**Snir's depth-size trade-off for prefix circuits**

A carry-lookahead adder computes all its carries as prefixes of an associative product. The cells such a circuit contains and the levels its signals cross are tied together by an inequality: their sum is at least 2n − 2 for n inputs. This section proves the inequality, identifies what makes up any excess over it, constructs circuits that meet it with equality, and evaluates it for a Kogge-Stone adder.

**1. Premises and conventions**

Let ∘ be an associative operation on a set, and let x_1, …, x_n be elements of that set, with n ≥ 2. The prefixes are

y_i = x_1 ∘ x_2 ∘ … ∘ x_i,  i = 1, …, n.

A prefix circuit is a finite directed graph without cycles. Its nodes are the n inputs and a number of cells. Each cell has a left operand and a right operand, each taken from an input or from another cell, and delivers (left) ∘ (right). The two operands count as two edges, even if they come from the same node. A node may feed any number of cells, at no cost. For each i, some node v_i delivers y_i.

The following premise fixes the class of circuits:

(P) The circuit delivers the correct prefixes for every associative operation ∘ and for all values of the inputs.

The size s is the number of cells. An input has depth 0, and a cell has depth one more than the larger depth of its two operands. The depth d of the circuit is the largest depth among v_1, …, v_n.

Premise (P) cannot be dropped. The operation x ∘ y = x is associative, since both (x ∘ y) ∘ z and x ∘ (y ∘ z) equal x. All its prefixes equal x_1, so a circuit designed for this operation alone needs no cell and has s + d = 0, which is less than 2n − 2.

**Theorem.** Under (P), s + d ≥ 2n − 2.

The proof labels the nodes by words, shows that the cells behind the last output form a tree, and counts how many of the other outputs that tree can supply.

**2. Words as labels**

Apply (P) to one particular operation: concatenation of non-empty finite words over the alphabet of n distinct letters 1, 2, …, n. Concatenation is associative. Let input x_i carry the one-letter word i. Every node u then delivers a definite word w(u), and (P) requires

w(v_i) = 1 2 … i,  i = 1, …, n.

Two facts follow.

(a) For i ≥ 2 the node v_i is a cell, because w(v_i) has i letters while an input carries one letter.

(b) The nodes v_2, …, v_n are distinct, because their words have different lengths.

Let P be the set of these output cells. By (a) and (b), it has n − 1 members.

The labels also count paths. A path follows edges from operand to cell, and the path of no edges from a node to itself is included.

**Lemma 1.** The number of times letter j occurs in w(u) equals the number of paths from x_j to u.

Proof. For an input u, both numbers are 1 if u = x_j and 0 otherwise. For a cell u, the word w(u) is the concatenation of the words of its two operands, so the number of occurrences is the sum of the two operands' numbers. Every path from x_j to u ends with one of the two operand edges, so the number of paths obeys the same sum. Since the graph has no cycles, induction along it proves the claim. ∎

**3. The tree behind the last output**

Let T be the set of cells from which a path leads to v_n, with v_n itself included. The cone of v_n consists of T and all inputs from which a path leads to v_n.

**Lemma 2.** Each node of the cone has exactly one path to v_n, and T has n − 1 cells.

Proof. The word w(v_n) = 1 2 … n contains each letter once. By Lemma 1 there is exactly one path from each input x_j to v_n, so all n inputs lie in the cone.

Suppose a node u of the cone had two different paths to v_n. Choose a letter j that occurs in w(u); one exists because the words are non-empty. By Lemma 1 there is a path from x_j to u. Extending it by each of the two paths from u to v_n gives two different paths from x_j to v_n, a contradiction. This proves the first claim.

Now count the edges that end at cells of T. Each cell has two operand edges, so there are 2|T| of them. Each starts at a node of the cone, since its starting node reaches v_n through the cell at its end.

Count the same edges by their starting nodes. A node of the cone other than v_n has at least one edge into T, because it has a path to v_n. It cannot have two, because each would continue to v_n and give a different path. The node v_n has none, because such an edge would close a cycle. The cone has n + |T| nodes, so the number of edges is n + |T| − 1. Therefore

2|T| = n + |T| − 1,  hence |T| = n − 1. ∎

The cone is thus a binary tree with n leaves, and the last output alone requires n − 1 cells.

**4. How many outputs the tree can supply**

Let t be the number of output cells that lie in the tree, t = |P ∩ T|.

**Lemma 3.** t ≤ d.

Proof. Let v_i be an output cell in T. Its word begins with letter 1, so by Lemma 1 there is a path from x_1 to v_i. Since v_i is in T, this path extends to v_n. The extended path is a path from x_1 to v_n, and by Lemma 2 there is one such path. All members of P ∩ T therefore lie on the same path from x_1 to v_n.

Along a path the depth rises by at least 1 at every cell, starting from 0 at x_1. If the path contains L cells, the depth of v_n is at least L. Hence t ≤ L ≤ depth of v_n ≤ d. ∎

**5. Proof of the theorem and the exact balance**

Divide the cells into those in T ∪ P and the remaining ones, whose number is called r. By inclusion and exclusion,

s = |T| + |P| − |P ∩ T| + r
 = (n − 1) + (n − 1) − t + r
 = 2n − 2 − t + r.

Adding d to both sides gives the balance

s + d = 2n − 2 + r + (d − t).  (1)

The number r is a count, so r ≥ 0. Lemma 3 gives d − t ≥ 0. Therefore

s + d ≥ 2n − 2. ∎

Equation (1) also names the two sources of any excess. The term r counts cells that neither belong to the tree of the last output nor deliver a designated output. The term d − t counts levels of depth that are not matched by an output cell in that tree. Equality holds if and only if both terms vanish.

Solved for the size, the theorem reads

s ≥ 2n − 2 − d.  (2)

Lowering the permitted depth by one level raises this floor by one cell.

A separate limit applies to the depth itself. A node of depth at most k has a word of at most 2^k letters: this holds for k = 0, and a cell of depth at most k joins two words of at most 2^(k−1) letters each. Since w(v_n) has n letters,

2^d ≥ n.  (3)

**6. Circuits that meet the bound**

The bound is attained whenever

d ≤ n − 1 ≤ d(d + 1)/2,  (4)

where d is a positive integer. The following construction proves this.

Divide the inputs, in order, into d consecutive blocks of lengths b_1, …, b_d, with

b_1 = 2 and 1 ≤ b_j ≤ j for j = 2, …, d.

The smallest total length is 2 + (d − 1) = d + 1. The largest is 2 + (2 + 3 + … + d) = 1 + d(d + 1)/2. Raising one block length by 1 at a time reaches every total between these two, so condition (4) guarantees a choice with total n.

In the first block, one cell forms y_2. In each later block, proceed in two stages:

• Form the local prefixes of the block serially, each from the preceding local prefix and the next input. This takes b_j − 1 cells, and the local prefixes have depth at most b_j − 1.

• Combine the last prefix of the preceding block, as left operand, with each of the b_j local prefixes, as right operand. This takes b_j cells and delivers the b_j outputs of the block.

Associativity makes every output correct, because the left operand covers all inputs before the block and the right operand covers the inputs from the start of the block to the required position.

For the depth, let t_j be the largest depth of an output in block j. Then t_1 = 1. Suppose that all outputs ending block j − 1 have arrived with t_(j−1) = j − 1, and that the last output of that block has this depth. The local prefixes of block j have depth at most b_j − 1 ≤ j − 1. Every combining cell of block j therefore has depth

1 + (j − 1) = j.

By induction t_j = j, and the circuit has depth d.

For the size, add the cells of all blocks:

s = 1 + Σ_{j=2}^{d} (2b_j − 1)
 = 1 + 2(n − 2) − (d − 1)
 = 2n − 2 − d.

Thus s + d = 2n − 2. The constant 2n − 2 in the theorem cannot be raised for any pair n, d that satisfies (4). For d = n − 1 all blocks after the first have length 1, and the circuit is the serial chain with n − 1 cells.

**7. Carries as prefixes**

Let an adder have operand bits A_i and B_i, with i = 1 the least significant position, and let the carry into position 1 be c_0 = 0. Write ∨ for OR, juxtaposition for AND and ⊕ for exclusive OR. Define

g_i = A_i B_i,  p_i = A_i ⊕ B_i.

A carry leaves position i if the position generates one, or if it propagates an incoming one:

c_i = g_i ∨ p_i c_(i−1).  (5)

Put x_i = (g_i, p_i), and define, with the less significant operand on the left,

(g, p) ∘ (g′, p′) = (g′ ∨ p′g, pp′).  (6)

This operation is associative. Composing three pairs with the left two grouped gives

(g″ ∨ p″(g′ ∨ p′g), pp′p″).

Grouping the right two gives

((g″ ∨ p″g′) ∨ p′p″g, pp′p″).

The two agree because AND distributes over OR.

The first component of y_i is c_i. For i = 1 it is g_1, which equals c_1 because c_0 = 0. If it holds for i − 1, then y_i = y_(i−1) ∘ x_i has first component g_i ∨ p_i c_(i−1), which is c_i by (5). A prefix circuit with operation (6) therefore delivers all carries.

The operation (6) also satisfies x ∘ x = x, since g ∨ pg = g and pp = p. Premise (P) excludes circuits whose correctness depends on this additional identity. The comparison below is made within the class defined by (P).

**8. Size and depth of the Kogge-Stone network**

Let n = 2^m with m ≥ 1. Set W_0(i) = x_i. For levels k = 1, …, m define

W_k(i) = W_(k−1)(i − 2^(k−1)) ∘ W_(k−1)(i)  if i > 2^(k−1),
W_k(i) = W_(k−1)(i)  if i ≤ 2^(k−1).

The first line is a cell, and the second is a wire.

**Claim.** W_k(i) is the product of the consecutive inputs from position max(1, i − 2^k + 1) to position i.

Proof. The claim holds for k = 0. Assume it for k − 1 and write q = 2^(k−1). If i > q, the right operand covers positions i − q + 1 to i, and the left operand covers positions max(1, i − 2q + 1) to i − q. The ranges are adjacent and do not overlap, so their product covers the range claimed. If i ≤ q, then W_(k−1)(i) already starts at position 1, and so does the range claimed for level k. ∎

At k = m the range starts at position 1 for every i ≤ n, so W_m(i) = y_i. The proof used associativity alone, so the network satisfies (P).

Position n has a cell at every level, and each of these cells uses the preceding one as its right operand. The depth is therefore at least m. There are m levels, so it is at most m:

d = m.  (7)

By (3), no circuit under (P) with n = 2^m inputs has a smaller depth.

Level k has n − 2^(k−1) cells. Summing over the levels gives

s = Σ_{k=1}^{m} (n − 2^(k−1)) = mn − (2^m − 1) = mn − n + 1.  (8)

The terms of balance (1) can be found independently. At level k, a cell at position i delivers a prefix if 2^(k−1) < i ≤ 2^k. These are 2^(k−1) cells per level and n − 1 in total, one for each output y_2, …, y_n. They form the set P.

The tree T of the last output contains, at level k, the cells at positions that are multiples of 2^k. This holds at k = m, where the position is n. A cell at position a·2^k has its operands at positions 2a·2^(k−1) and (2a − 1)·2^(k−1), so the pattern continues downwards. Among these positions, 2^k alone satisfies i ≤ 2^k. Each level therefore contributes one output cell to the tree, and

t = m = d.

The term d − t vanishes. The whole excess consists of the r cells outside T ∪ P, and (1), (7) and (8) give

r = s + d − (2n − 2) = mn − 3n + m + 3.  (9)

**9. Numerical illustration: a 64-bit Kogge-Stone adder**

Take m = 6 levels, so that n = 64 bit positions. Every cell counts as one unit of size and one level of depth, and the formation of g_i, p_i and the sum bits is not counted. Equations (7) and (8) give

d = 6,
s = 321,
s + d = 327.

The theorem requires s + d ≥ 2n − 2 = 126, which is satisfied with an excess of 201. The cells divide as follows:

| Group of cells | Number |
|---|---|
| Tree of the last output, T | 63 |
| Output cells outside the tree | 57 |
| Remaining cells, r | 201 |
| Total size s | 321 |

The first two groups add up to 120, which is the floor (2) for a depth of 6. The Kogge-Stone network has 2.67 times as many cells as this floor. The theorem does not state that a circuit of this depth reaches the floor, and the construction of Section 6 does not apply at this depth, because condition (4) fails.

The smallest depth that satisfies (4) for the same n is d = 11. Choose b_1 = 2, then b_j = j for j from 2 to 10, and a last block of length 8. The resulting circuit has

s = 2n − 2 − d = 115 cells.

By (2), no circuit under (P) with depth at most 11 has fewer cells. Compared with this circuit, the Kogge-Stone network saves 5 levels and uses 206 more cells.

The comparison of the Kogge-Stone network with the floor (2) is drawn here in the plane of depth and size, for n = 64 inputs. Two circuits from Section 6, the one with d = 11 and the serial chain with d = 63, lie on the floor. The Kogge-Stone network lies far above it, at the smallest depth that (3) allows, which the vertical line marks.

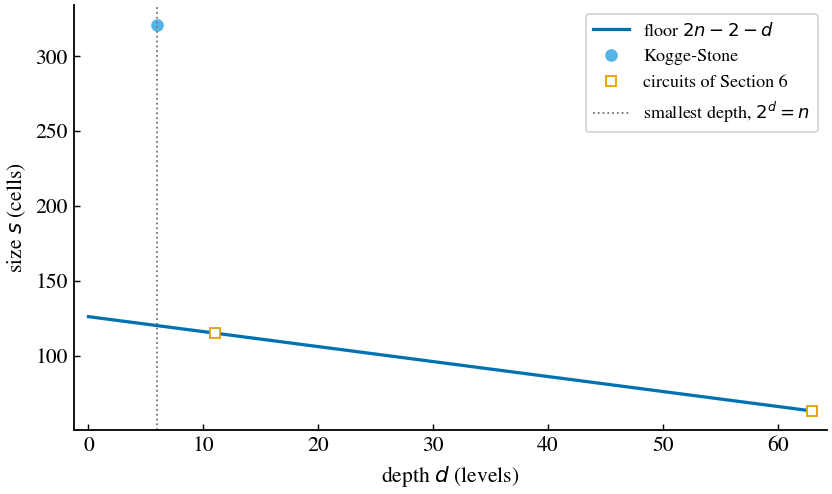

